\section*{Exponential doping law of a field-emission contact}

\subsection*{1. Conventions and premises}

A metal fills $x<0$ and a p-type semiconductor fills $x>0$. SI units are used, $q>0$ is the elementary charge, and the barrier height $\phi_B$ is an energy. Hole energies are measured from the valence-band edge of the neutral bulk and increase as the electron energy decreases, so that the depletion layer is a potential hill for holes. The bias $V$ is the potential of the semiconductor bulk relative to the metal, and the current density $J$ is positive from semiconductor to metal. The specific contact resistivity is defined by
\begin{equation}
\frac{1}{\rho_c}=\left.\frac{dJ}{dV}\right|_{V=0}.
\label{eq:def}
\end{equation}

The derivation rests on five premises, which set its range of validity.

\begin{enumerate}
\item[P1.] The holes occupy one isotropic parabolic band of mass $m$ with spin degeneracy 2. The same mass governs their decay inside the barrier.
\item[P2.] The acceptors are fully ionised and form a uniform continuous charge of number density $N$ in a medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The layer $0<x<W$ holds no mobile charge, and the region $x>W$ is neutral and free of field. The image force is omitted.
\item[P3.] The barrier height $\phi_B>0$ is the hole energy of the band edge at the interface, counted from the Fermi level. The quantities $\phi_B$, $m$ and $\varepsilon$ are independent of $N$.
\item[P4.] Holes cross the planar interface elastically and conserve their wave vector parallel to it, and the metal supplies a state for each of them. The transmission probability is taken to have the WKB form $\mathcal{T}=e^{-b}$, where $b$ is twice the integral of the decay constant across the classically forbidden region.
\item[P5.] The occupation of states on either side is a step function, which is the zero-temperature limit of the Fermi function. This premise defines the field-emission regime.
\end{enumerate}

\subsection*{2. The bulk and the depletion barrier}

By P2 the hole density in the bulk equals $N$. By P1 and P5 the holes fill a sphere of radius $k_F$, so that $N=2\,(4\pi k_F^3/3)/(2\pi)^3$. The Fermi wave number and the Fermi energy are therefore
\begin{equation}
k_F=(3\pi^2N)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m}\propto N^{2/3}.
\label{eq:fermi}
\end{equation}

The depleted layer has charge density $-qN$. A hole in the electrostatic potential $\psi$ has potential energy $U=q\psi$, and Poisson's equation becomes
\begin{equation}
\frac{d^2U}{dx^2}=\frac{q^2N}{\varepsilon},\qquad U(W)=0,\qquad U'(W)=0.
\end{equation}
The two boundary conditions express the choice of energy zero and the absence of field in the bulk. Two integrations give the parabolic barrier
\begin{equation}
U(x)=\frac{q^2N}{2\varepsilon}(W-x)^2,\qquad 0\le x\le W.
\label{eq:barrier}
\end{equation}
By P3 its top at zero bias lies $\phi_B$ above the Fermi level, which fixes the band bending $E_b=U(0)$ and the width:
\begin{equation}
E_b=\phi_B+E_F,\qquad W=\sqrt{\frac{2\varepsilon E_b}{q^2N}}.
\label{eq:width}
\end{equation}

\subsection*{3. Tunnelling at the bulk band edge}

Since $U$ depends on $x$ and not on the parallel coordinates, the energy of a hole separates into a normal part $E$ and a parallel part $E_\parallel=\hbar^2k_\parallel^2/2m$. The decay constant in the forbidden region is $\kappa=\sqrt{2m(U-E)}/\hbar$, so the transmission is a function of $E$.

At the bulk band edge, $E=0$, the whole depletion layer is forbidden. Equation~\eqref{eq:barrier} then makes $\kappa$ linear in $x$, and
\begin{equation}
b(0)=\frac{2q}{\hbar}\sqrt{\frac{mN}{\varepsilon}}\int_0^W(W-x)\,dx
=\frac{q}{\hbar}\sqrt{\frac{mN}{\varepsilon}}\;W^2 .
\end{equation}
Inserting $W^2$ from \eqref{eq:width} gives
\begin{equation}
b(0)=\frac{E_b}{E_{00}},\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .
\label{eq:E00}
\end{equation}
At a given band bending the barrier keeps its height while its width shrinks as $N^{-1/2}$, and the exponent shrinks in the same proportion. For $E_F/\phi_B\to0$ the band bending tends to $\phi_B$, and the band-edge exponent tends in ratio to $\phi_B/E_{00}$.

\subsection*{4. Tunnelling above the band edge}

For $0<E<E_b$ put $z=(W-x)/W$ and $u=E/E_b$. Then $U=E_bz^2$, and the forbidden region is $\sqrt{u}<z\le1$. Equations \eqref{eq:width} and \eqref{eq:E00} give $2W\sqrt{2mE_b}/\hbar=2E_b/E_{00}$, so that
\begin{equation}
b(E)=\frac{2E_b}{E_{00}}\int_{\sqrt u}^{1}\sqrt{z^2-u}\;dz .
\end{equation}
An antiderivative of the integrand is $\tfrac12\left[z\sqrt{z^2-u}-u\operatorname{arcosh}(z/\sqrt u)\right]$, which vanishes at the lower limit. Hence
\begin{equation}
b(E)=\frac{1}{E_{00}}\left[\sqrt{E_b(E_b-E)}-E\operatorname{arcosh}\sqrt{\frac{E_b}{E}}\,\right].
\label{eq:b}
\end{equation}
This expression tends to \eqref{eq:E00} as $E\to0$ and to zero as $E\to E_b$. Its partial derivatives are
\begin{equation}
\frac{\partial b}{\partial E}=-\frac{1}{E_{00}}\operatorname{arcosh}\sqrt{\frac{E_b}{E}},\qquad
\frac{\partial b}{\partial E_b}=\frac{1}{E_{00}}\sqrt{1-\frac{E}{E_b}} .
\label{eq:partials}
\end{equation}
The first is negative, so the transmission rises monotonically with $E$.

\subsection*{5. The contact resistivity}

Each parallel wave vector defines a one-dimensional channel. For one spin and one direction of motion, the velocity $\hbar^{-1}dE/dk_x$ times the number of states per unit length $dk_x/2\pi$ equals $dE/h$, with $h=2\pi\hbar$. Under bias the holes are filled up to $E_F$ in the semiconductor and up to $E_F-qV$ in the metal. Subtracting the two opposed fluxes gives
\begin{equation}
J=\frac{2q}{h}\int\frac{d^2k_\parallel}{(2\pi)^2}\int_0^\infty dE\;\mathcal{T}(E)
\left[\Theta(E_F-E-E_\parallel)-\Theta(E_F-qV-E-E_\parallel)\right],
\end{equation}
where $\Theta$ is the unit step function.

To first order in $V$ the bracket equals $qV\,\delta(E_F-E-E_\parallel)$. The bias also changes $\mathcal{T}$, but this change multiplies a bracket that vanishes at $V=0$ and so drops out of \eqref{eq:def}. By P1 the integral over directions of $k_\parallel$ turns $d^2k_\parallel/(2\pi)^2$ into $m\,dE_\parallel/(2\pi\hbar^2)$. Since $E_\parallel\ge0$, the delta function confines $E$ to the interval from $0$ to $E_F$:
\begin{equation}
\frac{1}{\rho_c}=\frac{q^2m}{2\pi^2\hbar^3}\int_0^{E_F}e^{-b(E)}\,dE .
\label{eq:rho}
\end{equation}
All these energies lie below $E_b$, so the whole current tunnels and \eqref{eq:b} applies throughout.

Setting $b=0$ in \eqref{eq:rho} defines the resistivity of a fully transparent interface,
\begin{equation}
\rho_0=\frac{2\pi^2\hbar^3}{q^2mE_F}=\frac{4\pi^2\hbar}{q^2k_F^2}\propto N^{-2/3}.
\label{eq:rho0}
\end{equation}
With $E=sE_F$, equation \eqref{eq:rho} takes the form
\begin{equation}
\frac{\rho_0}{\rho_c}=\int_0^1e^{-b(sE_F)}\,ds .
\label{eq:mean}
\end{equation}

\subsection*{6. The exponential law and its prefactor}

Taking the factor $e^{-\phi_B/E_{00}}$ out of the integral in \eqref{eq:mean} gives the exponential law
\begin{equation}
\boxed{\;\rho_c=\rho_0\,C\,\exp\!\left(\frac{\phi_B}{E_{00}}\right)
=\rho_0\,C\,\exp\!\left(\frac{2\phi_B}{q\hbar}\sqrt{\frac{m\varepsilon}{N}}\right)\;}
\label{eq:law}
\end{equation}
with the dimensionless factor
\begin{equation}
\frac1C=\int_0^1\exp\!\left[\frac{\phi_B}{E_{00}}-b(sE_F)\right]ds .
\label{eq:C}
\end{equation}

To bound $C$, define
\begin{equation}
\eta=\frac{E_F}{E_{00}}\propto N^{1/6},\qquad
A=\operatorname{arsinh}\sqrt{\frac{\phi_B}{E_F}}=\operatorname{arcosh}\sqrt{\frac{E_b}{E_F}} .
\end{equation}
Because $b$ decreases with $E$, it lies between its values at the two ends of the interval. By \eqref{eq:E00} and \eqref{eq:b} these are
\begin{equation}
b(0)=\frac{\phi_B}{E_{00}}+\eta,\qquad
b(E_F)=\frac{\sqrt{\phi_B(\phi_B+E_F)}}{E_{00}}-\eta A>\frac{\phi_B}{E_{00}}-\eta A .
\label{eq:ends}
\end{equation}
The integrand of \eqref{eq:C} thus lies between $e^{-\eta}$ and $e^{\eta A}$, and so does its mean. It follows that
\begin{equation}
-\eta A<\ln C<\eta .
\label{eq:bounds}
\end{equation}

In the limit $N\to0$ of the model, $\eta$ vanishes as $N^{1/6}$ while $A$ grows logarithmically. Both bounds then tend to zero and $C\to1$, whereas $\phi_B/E_{00}$ diverges as $N^{-1/2}$. In this limit the prefactor $\rho_0C$ reduces to a power of $N$, and the exponential dependence on doping is carried by $\exp(\phi_B/E_{00})$. Where $\eta$ or $\eta A$ is not small, $C$ is obtained from the integral \eqref{eq:C}.

\subsection*{7. The logarithmic slope}

By \eqref{eq:E00}, $d\ln E_{00}/d\ln N=1/2$. At fixed $\phi_B$ the exponential factor in \eqref{eq:law} therefore obeys
\begin{equation}
\boxed{\;\frac{d}{d\ln N}\ln\frac{\rho_c}{\rho_0C}=-\frac{\phi_B}{2E_{00}}\;}
\label{eq:slope}
\end{equation}
This is the doping slope of $\rho_c$ apart from the prefactor. Its magnitude falls as $N^{-1/2}$, so each successive doubling of $N$ reduces the exponential factor by a smaller ratio. Adding the slope of the prefactor, with \eqref{eq:rho0}, gives
\begin{equation}
\frac{d\ln\rho_c}{d\ln N}=-\frac{\phi_B}{2E_{00}}-\frac23+\frac{d\ln C}{d\ln N}.
\label{eq:full}
\end{equation}

The last term follows by differentiating \eqref{eq:C} under the integral at fixed $s$. Write $D=d/d\ln N$. Then $DE=\tfrac23E$ and $DE_b=\tfrac23E_F=\tfrac23(E_b-\phi_B)$, and the chain rule gives
\begin{equation}
Db=\frac23\left(E\frac{\partial b}{\partial E}+E_b\frac{\partial b}{\partial E_b}\right)
-\frac23\phi_B\frac{\partial b}{\partial E_b}-\frac b2 .
\end{equation}
By \eqref{eq:b} and \eqref{eq:partials} the expression in parentheses equals $b$, so that
\begin{equation}
Db=\frac b6-\frac{2\phi_B}{3E_{00}}\sqrt{1-\frac{E}{E_b}} .
\end{equation}
Let $\langle\cdots\rangle$ denote the average over $0\le E\le E_F$ with normalised weight proportional to $e^{-b(E)}$. Equation \eqref{eq:C} then yields
\begin{equation}
\frac{d\ln C}{d\ln N}=\frac{\phi_B}{2E_{00}}
+\left\langle\frac b6-\frac{2\phi_B}{3E_{00}}\sqrt{1-\frac{E}{E_b}}\right\rangle .
\label{eq:Cslope}
\end{equation}

\subsection*{8. Numerical illustration: Ti on p-SiGe}

Take a Ti contact on p-SiGe with $N=5 \times 10^{20}\ \mathrm{cm^{-3}}$, described by P1--P5. The assumed model parameters are a barrier height $\phi_B=0.5\ \mathrm{eV}$, a hole mass $m=0.4\,m_e$, with $m_e$ the free-electron mass, and a relative permittivity $\varepsilon_r=14$. The following results belong to this model and are not properties of the real materials.

Equations \eqref{eq:fermi} and \eqref{eq:width} give
\begin{equation}
k_F=2.46\ \mathrm{nm^{-1}},\quad
E_F=0.574\ \mathrm{eV},\quad
E_b=1.07\ \mathrm{eV},\quad
W=1.82\ \mathrm{nm}.
\end{equation}
The tunnelling energy \eqref{eq:E00} and the exponential factor are
\begin{equation}
E_{00}=0.175\ \mathrm{eV},\qquad
\frac{\phi_B}{E_{00}}=2.85,\qquad
\exp\!\left(\frac{\phi_B}{E_{00}}\right)=17.3.
\end{equation}
By \eqref{eq:ends} the WKB exponent falls from $6.12$ at the band edge to $1.45$ at $E=E_F$. Here $\eta=3.27$ exceeds unity, so the bounds \eqref{eq:bounds} do not force $C$ to be near 1. Numerical integration of \eqref{eq:C} gives $C=0.853$. With $\rho_0=2.69 \times 10^{-10}\ \Omega\,\mathrm{cm^2}$ from \eqref{eq:rho0}, the law \eqref{eq:law} yields
\begin{equation}
\rho_c=3.97 \times 10^{-9}\ \Omega\,\mathrm{cm^2}.
\end{equation}

The doping slope apart from the prefactor, equation \eqref{eq:slope}, is
\begin{equation}
-\frac{\phi_B}{2E_{00}}=-1.43.
\end{equation}
Equation \eqref{eq:Cslope} gives $d\ln C/d\ln N=0.34$, which offsets part of the term $-2/3$ from $\rho_0$. The complete slope \eqref{eq:full} is
\begin{equation}
\frac{d\ln\rho_c}{d\ln N}=-1.43-\frac23+0.34=-1.75.
\end{equation}
The exponential factor thus supplies the larger part, $81$ per cent, of the logarithmic doping slope of this model contact.

The exponential law \eqref{eq:law} is plotted against $N$ at fixed $\phi_B=0.5\ \mathrm{eV}$, $m=0.4\,m_e$ and $\varepsilon_r=14$, together with its form for $C=1$ and the resistivity $\rho_0$ of a transparent interface. Over this range $\rho_c$ falls by several orders of magnitude, far more than $\rho_0$, and the curve flattens as $\phi_B/E_{00}$ decreases. The form with $C=1$ follows the same trend, but it overestimates $\rho_c$ at the lower densities and underestimates it at the highest.

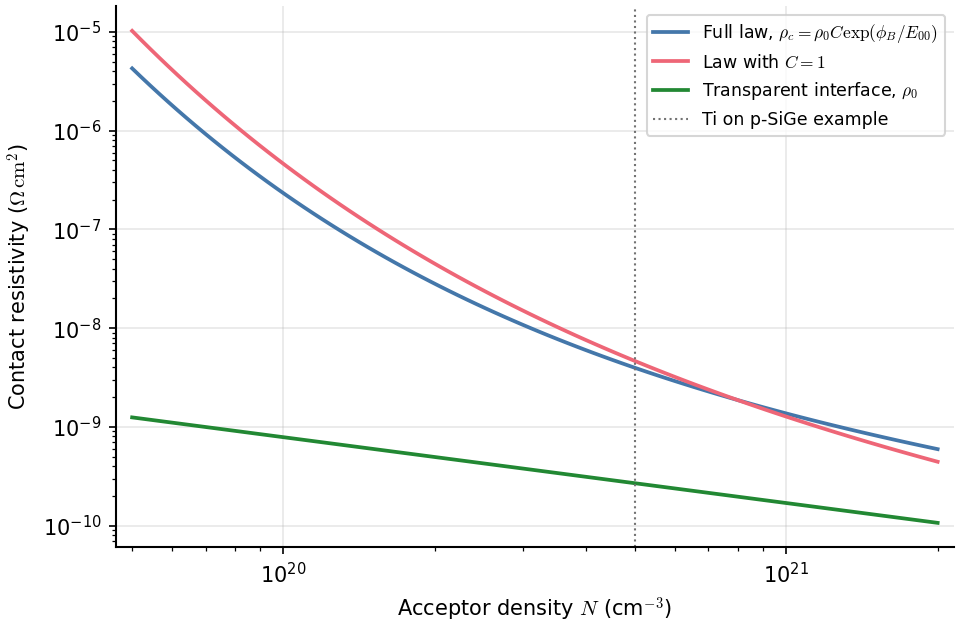

